# Plan: the current response at one eighth of the density

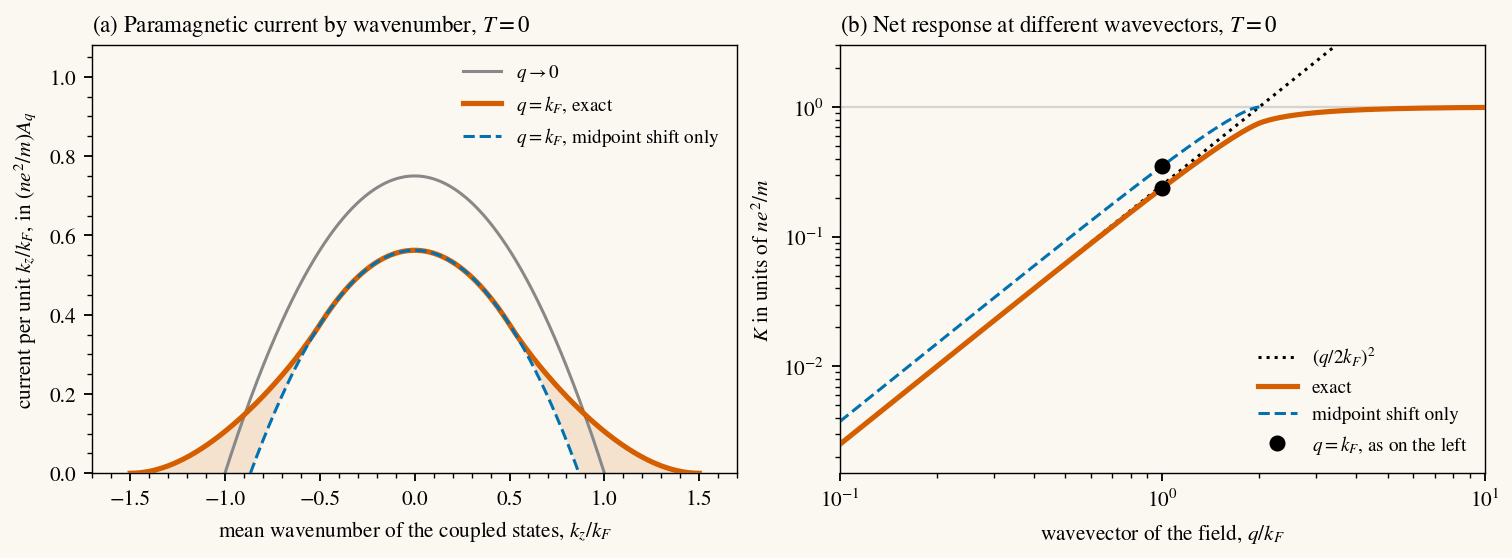

**Purpose.** We want a numerical sum over electron states that can later handle bands without a closed formula. The test case is a free, non-interacting electron gas at $T=0$ in a static vector potential of amplitude $A_q$, directed along $x$ and varying along $z$. The current is $j_q=-KA_q$. In units of $ne^2/m$, $K$ is 1 minus the area under the curve in panel (a).

**Prediction.** On the straight part of the orange curve in panel (b),

$$K\approx\frac{ne^2}{m}\left(\frac{q}{2k_F}\right)^2 .$$

Since $n\propto k_F^3$, $K$ at fixed $q$ grows only as $k_F$, or $n^{1/3}$. With one eighth of the electrons, $k_F$ halves and so should $K$. On the plateau at large $q$, $K$ follows $n$ itself and should fall to one eighth.

**Runs.** Keep $q$ fixed in absolute units and change the density.

1. Take $q$ equal to half the old $k_F$, which is the full new $k_F$. The orange curve gives about 0.06 for the old gas. For the new one, read the lower black marker and divide by eight, because the unit $ne^2/m$ has shrunk. The result is about 0.03, so the halving survives almost to the bend.
2. Take $q$ equal to 0.1 of the old $k_F$, deep in the quadratic range.
3. Take $q$ equal to 5 times the old $k_F$, to test the plateau.

**Grid.** The orange curve in (a) shows how far the sum must reach. A coupled pair contributes only when exactly one of its two states is occupied. That state can lie at $k_z=k_F$ with its partner $q$ further out, so the mean wavenumber reaches $k_F+q/2$, well outside the grey curve.

**Accuracy.** The old gas sets the standard in run 2, with $K\approx0.0025$ at the left edge of (b). The paramagnetic current cancels 99.75% of the diamagnetic one, and an error of 0.1% in the sum becomes 40% in $K$. For 1% in $K$, the sum must be good to about $2.5\times10^{-5}$.

**Deciding.** Check the height of $K$ as well as its scaling. The dashed curve comes from replacing the difference quotient of the occupations by its derivative at the midpoint energy, which loses the shaded tails in (a). At small $q$ it runs parallel to the orange curve, so it passes the halving test too. Read the ratio of the two curves at the left edge of (b): this shortcut makes $K$ too high by that factor in run 2, at both densities.

- **Halving and height both right:** go on to other bands.
- **Halving right, height too large by that ratio:** look for the midpoint derivative.
- **Halving right, height too large by less:** check that the grid reaches $k_F+q/2$; stopping at $k_F$ cuts off only part of the tails.
- **Halving wrong:** check $k_F$ and the normalization by $n$ first.

**Next density.** For a gas 27 times denser than the original, the same law predicts a threefold $K$ at fixed small $q$, and a bend at three times the original wavevector.